\section{The \'etendue limit on light delivered to a projection lens}

An illuminator has to place the light of a source inside the field of the projection lens and, at each field point, inside a prescribed cone of directions. These two requirements define a region in the four-dimensional space of ray positions and directions. We show that an optical system preserves volume in this space and that a passive one cannot raise the power per unit volume above that of the source. Together these facts bound the fraction of the source power that can be delivered.

\subsection{Premises and conventions}

\begin{enumerate}
\item Light travels along rays that obey Fermat's principle in isotropic media of real refractive index $n$. Powers are time averages.
\item The source is unpolarised, its distinct rays are mutually incoherent, and its radiance is uniform over the positions and directions in which it emits. Light that returns to the source is absorbed there.
\item The illuminator is linear, independent of time and passive: it adds no power and leaves the frequency unchanged. Its refracting and reflecting surfaces are piecewise smooth, and each outgoing ray is fed by a finite number of source rays.
\item The projection lens images a flat mask on a flat wafer, stigmatically and without distortion, with lateral magnification $m$. It is telecentric on both sides, and its circular aperture is the same for all field points.
\end{enumerate}

A ray crossing a plane normal to the axis $z$ is labelled by its position $\mathbf r=(x,y)$ and by its optical direction cosines
\begin{equation}
\mathbf p=(p_x,p_y)=n\sin\theta\,(\cos\phi,\ \sin\phi),
\label{eq:p}
\end{equation}
where $\theta$ and $\phi$ are the polar and azimuthal angles of the ray. The set of all $(\mathbf r,\mathbf p)$ is called phase space. The field area $A$ and the numerical aperture $\mathrm{NA}=n_w\sin\theta_{\max}$ refer to the wafer side, where the medium has index $n_w$ and the steepest ray has angle $\theta_{\max}$.

\subsection{\'Etendue and basic radiance}

The Jacobian of Eq.~\eqref{eq:p} is $\partial(p_x,p_y)/\partial(\theta,\phi)=n^2\sin\theta\cos\theta$. With the element of solid angle $d\Omega=\sin\theta\,d\theta\,d\phi$, it follows that $d^2p=n^2\cos\theta\,d\Omega$. The \'etendue of a set of rays $\Gamma$ is defined as its phase-space volume,
\begin{equation}
G(\Gamma)=\int_\Gamma d^2r\,d^2p=\int_\Gamma n^2\cos\theta\,d^2r\,d\Omega .
\label{eq:G}
\end{equation}
Its unit is area times steradian, the steradian being dimensionless.

The radiance $L$ is the power per unit projected area and unit solid angle. The power in a narrow bundle is therefore
\begin{equation}
dP=L\cos\theta\,d^2r\,d\Omega=B\,d^2r\,d^2p,\qquad B=\frac{L}{n^2}.
\label{eq:B}
\end{equation}
The basic radiance $B$ is thus the density of power in phase space. By premise 2 it has a constant value $B_0$ on a region of volume $G_s$, the \'etendue of the source, and vanishes elsewhere. The source power is
\begin{equation}
P_s=B_0G_s .
\label{eq:Ps}
\end{equation}

\subsection{Conservation of \'etendue}

Follow a narrow bundle from one plane to a second, whose quantities carry primes. Let $V(\mathbf r,\mathbf r')$ be the optical path length of the ray joining $\mathbf r$ to $\mathbf r'$. By Fermat's principle, deforming the path between fixed ends leaves its length unchanged to first order, including at refractions and reflections. The first-order change of $V$ therefore comes from moving the ends. Moving the final point by $d\mathbf r'$ lengthens the path by the index times the projection of $d\mathbf r'$ on the ray, which is $\mathbf p'\cdot d\mathbf r'$. Moving the initial point gives the corresponding term with the opposite sign. Hence
\begin{equation}
dV=\mathbf p'\cdot d\mathbf r'-\mathbf p\cdot d\mathbf r,
\qquad
p_i=-\frac{\partial V}{\partial r_i},\qquad
p'_j=\frac{\partial V}{\partial r'_j}.
\label{eq:dV}
\end{equation}

Define the $2\times2$ matrix $K_{ij}=\partial^2V/\partial r_i\,\partial r'_j$. At fixed $\mathbf r$, the change of variables from $\mathbf r'$ to $\mathbf p$ has Jacobian matrix $-K$. At fixed $\mathbf r'$, the change from $\mathbf r$ to $\mathbf p'$ has Jacobian matrix $K^{\mathsf T}$. The two determinants are equal, so
\begin{equation}
d^2r\,d^2p=|\det K|\,d^2r\,d^2r'=d^2r'\,d^2p' .
\label{eq:liouville}
\end{equation}
This is Liouville's theorem for rays. No small-angle expansion has entered it.

The argument requires that $\mathbf r$ and $\mathbf r'$ identify a ray within the bundle, which is not so when the second plane lies at a focus. In that case apply Eq.~\eqref{eq:liouville} first up to a plane a distance $d$ from the focus, and then to the remaining free flight. For the free flight $V=n\ell$ with $\ell^2=d^2+|\mathbf r'-\mathbf r|^2$, and $\det K=n^2d^2/\ell^4$ is finite and nonzero. A faceted element, such as a lens array, cuts the beam into pieces, and Eq.~\eqref{eq:liouville} holds for each piece.

\subsection{The basic radiance cannot increase}

If a bundle follows a single path and retains a fraction $\tau\le1$ of its power, Eqs.~\eqref{eq:B} and \eqref{eq:liouville} give
\begin{equation}
B'=\tau B\le B_0 .
\label{eq:single}
\end{equation}

Beam splitters can superpose several source bundles on one outgoing bundle, so this case needs its own argument. By Eq.~\eqref{eq:liouville}, each contributing bundle has the same \'etendue $\delta G$ as the outgoing one. Count the two polarisations of each bundle as separate channels, with amplitudes normalised so that their squared moduli are powers. By linearity the output amplitudes are $b_j=\sum_kS_{jk}a_k$, where the $a_k$ are the input amplitudes. Passivity means $\sum_j|b_j|^2\le\sum_k|a_k|^2$ for every input.

Put $s_j=\sum_k|S_{jk}|^2$ and consider the particular input $a_k=S_{jk}^*$. Its power is $s_j$, and it produces $b_j=s_j$. Passivity then requires $s_j^2\le s_j$, that is, $s_j\le1$. For the actual source the channels are mutually incoherent, so cross terms vanish in the time average, and each channel carries $B_0\,\delta G/2$. Therefore
\begin{equation}
\langle|b_j|^2\rangle=\sum_k|S_{jk}|^2\langle|a_k|^2\rangle
\le\tfrac12B_0\,\delta G .
\label{eq:channel}
\end{equation}
Adding the two polarisations of the outgoing bundle and dividing by $\delta G$ gives
\begin{equation}
B'\le B_0
\label{eq:Bmax}
\end{equation}
throughout the output phase space, with or without splitting and recombination.

\subsection{The \'etendue accepted by the lens}

Let $\mathbf r$ now lie in the mask plane and $\mathbf r'=m\mathbf r$ in the wafer plane. Since the imaging is stigmatic, all rays joining these two points have the same optical length $W(\mathbf r)$. The differential relation in Eq.~\eqref{eq:dV}, applied along any one of them, gives $\nabla W=m\mathbf p'-\mathbf p$. Telecentricity means that the ray with $\mathbf p=0$ arrives with $\mathbf p'=0$. Thus $\nabla W=0$, and every ray obeys the sine condition
\begin{equation}
\mathbf p=m\,\mathbf p' .
\label{eq:sine}
\end{equation}
The field area and numerical aperture on the mask side are consequently
\begin{equation}
A_M=\frac{A}{m^2},\qquad \mathrm{NA}_M=|m|\,\mathrm{NA}.
\label{eq:mask}
\end{equation}

The partial coherence factor $\sigma$, with $0<\sigma\le1$, is the ratio of the numerical aperture of the illumination to $\mathrm{NA}_M$. The accepted region $\Gamma_\sigma$ consists of the rays that reach the mask inside the field with $|\mathbf p|\le\sigma\,\mathrm{NA}_M$. It is the product of the field and a disc in $\mathbf p$, so Eq.~\eqref{eq:G} gives
\begin{equation}
G=A_M\,\pi(\sigma\,\mathrm{NA}_M)^2=\pi A\,(\sigma\,\mathrm{NA})^2 .
\label{eq:accept}
\end{equation}
The magnification has cancelled, as conservation of \'etendue requires. The immersion index is contained in $\mathrm{NA}$ and does not appear as a further factor. Setting $\sigma=1$ gives the \'etendue of the whole lens, $G_1=\pi A\,\mathrm{NA}^2$.

\subsection{The bound}

Define the delivered power $P$ as the power incident on the mask within $\Gamma_\sigma$. Equation~\eqref{eq:Bmax} gives
\begin{equation}
P=\int_{\Gamma_\sigma}B'\,d^2r\,d^2p\le B_0G ,
\label{eq:Pmax}
\end{equation}
and passivity separately gives $P\le P_s$. Dividing both inequalities by Eq.~\eqref{eq:Ps}, we obtain the limit on the delivered fraction $\eta=P/P_s$:
\begin{equation}
\boxed{\;\eta\le\min\left(1,\frac{G}{G_s}\right),\qquad G=\pi A\,(\sigma\,\mathrm{NA})^2\;}
\label{eq:bound}
\end{equation}
It holds under premises 1 to 4 for every passive illuminator, a lossless one included. When $G<G_s$, a lossless illuminator still transmits all the power, but at least the fraction $1-G/G_s$ falls outside $\Gamma_\sigma$.

The premise of an unpolarised source entered through Eq.~\eqref{eq:channel}. For a fully polarised source, one channel of each bundle carries $B_0\,\delta G$, and the right side of that equation doubles. The limit is then $\min(1,2G/G_s)$ if both output polarisations count as delivered, and it is again Eq.~\eqref{eq:bound} if a single one counts.

The bound can be attained. For a convex field, such as a rectangle, take a source of the same shape and of area $A_s$ that emits into $|\mathbf p|\le\mathrm{NA}_s$, so that $G_s=\pi A_s\mathrm{NA}_s^2$. Image it on the mask by a lossless telecentric relay whose magnification has modulus $M$, so that the image is a copy of the field scaled about an interior point. By convexity, the smaller of the image and the field lies wholly inside the larger. The image has area $M^2A_s$, and by the sine condition a source ray is accepted in direction if $|\mathbf p|\le M\sigma\,\mathrm{NA}_M$. With $u=M^2A_s/A_M$, the accepted fractions of positions and of directions multiply to give
\begin{equation}
\eta=\min\left(1,\frac1u\right)\min\left(1,\frac{uG}{G_s}\right).
\label{eq:relay}
\end{equation}
For $G<G_s$ and $1\le u\le G_s/G$, this equals $G/G_s$: whatever a larger image gains in direction it loses in position. For $G\ge G_s$ and $G_s/G\le u\le1$, it equals 1. In both cases Eq.~\eqref{eq:bound} becomes an equality.

Two consequences follow. First, delivery of all the power requires $G\ge G_s$, or
\begin{equation}
\sigma\ge\sigma_c=\frac{1}{\mathrm{NA}}\sqrt{\frac{G_s}{\pi A}} .
\label{eq:sigmac}
\end{equation}
Below $\sigma_c$ the limit is $(\sigma/\sigma_c)^2$. Second, with a clear mask and a lossless lens, the irradiance that the delivered light produces at the wafer satisfies
\begin{equation}
E=\int_{|\mathbf p'|\le\sigma\,\mathrm{NA}}B'\,d^2p'\le\pi B_0(\sigma\,\mathrm{NA})^2 .
\label{eq:E}
\end{equation}
Enlarging the source at fixed basic radiance raises $P_s$ but leaves this ceiling unchanged.

\subsection{Numerical illustration: an ArF immersion scanner}

Consider a slit of 26 mm by 5.5 mm at the wafer, so that $A$ is 143 mm$^2$, and a numerical aperture of 1.35. The \'etendue of the whole lens is $G_1=$ 819 mm$^2$\,sr. Assume an immersion liquid of index 1.44, a magnification of modulus 0.25 and a fill $\sigma=$ 0.4. The steepest ray that the lens admits then makes an angle of 69.6 degrees with the axis in the liquid. The mask field measures 104 mm by 22 mm, and $\mathrm{NA}_M=$ 0.3375. Equation~\eqref{eq:accept} gives $G=$ 131 mm$^2$\,sr.

For the source, assume a uniform unpolarised model emitter of 52 mm by 11 mm, with a numerical aperture of 0.4 and a power of 20 W. Its \'etendue is $G_s=$ 288 mm$^2$\,sr, and its basic radiance is $B_0=$ 6.96 W\,cm$^{-2}$\,sr$^{-1}$. Since $G<G_s$, Eq.~\eqref{eq:bound} limits the delivered fraction to $G/G_s=$ 0.456. In this model at most 9.11 W reaches the mask within the accepted region, and by Eq.~\eqref{eq:E} the irradiance at the wafer is at most 6.37 W\,cm$^{-2}$.

A relay with $M=$ 2.0 attains these values. It makes the image of the source coincide with the mask field, where the rays fill a disc of radius 0.200 in $\mathbf p$. The accepted disc has radius 0.135, and the ratio of the two disc areas is 0.456, equal to $G/G_s$. To deliver the whole power of this model source, the fill must be opened to at least $\sigma_c=$ 0.593.

The delivered fraction $\eta$ is plotted against the fill $\sigma$ for this lens and source, with $G_1=$ 819 mm$^2$\,sr and $G_s=$ 288 mm$^2$\,sr held fixed. The bound of Eq.~\eqref{eq:bound}, which the relay with $M=$ 2.0 attains at every fill, rises as $(\sigma/\sigma_c)^2$ and reaches 1 at $\sigma_c$. By Eq.~\eqref{eq:relay}, a relay with $M=$ 1.5 underfills the field and needs $\sigma\ge$ 0.79 to deliver all the power, while one with $M=$ 2.5 overfills it and follows the bound only up to $\eta=$ 0.64, the fraction of the image that lies inside the field.

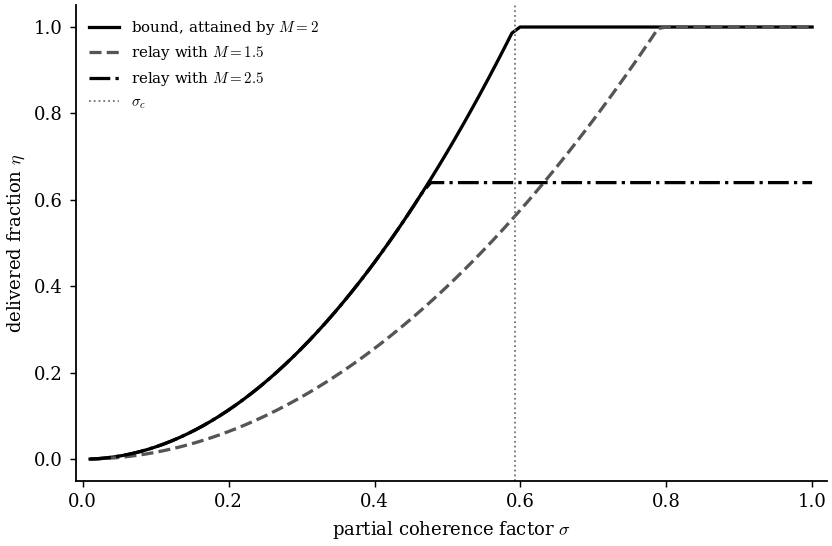

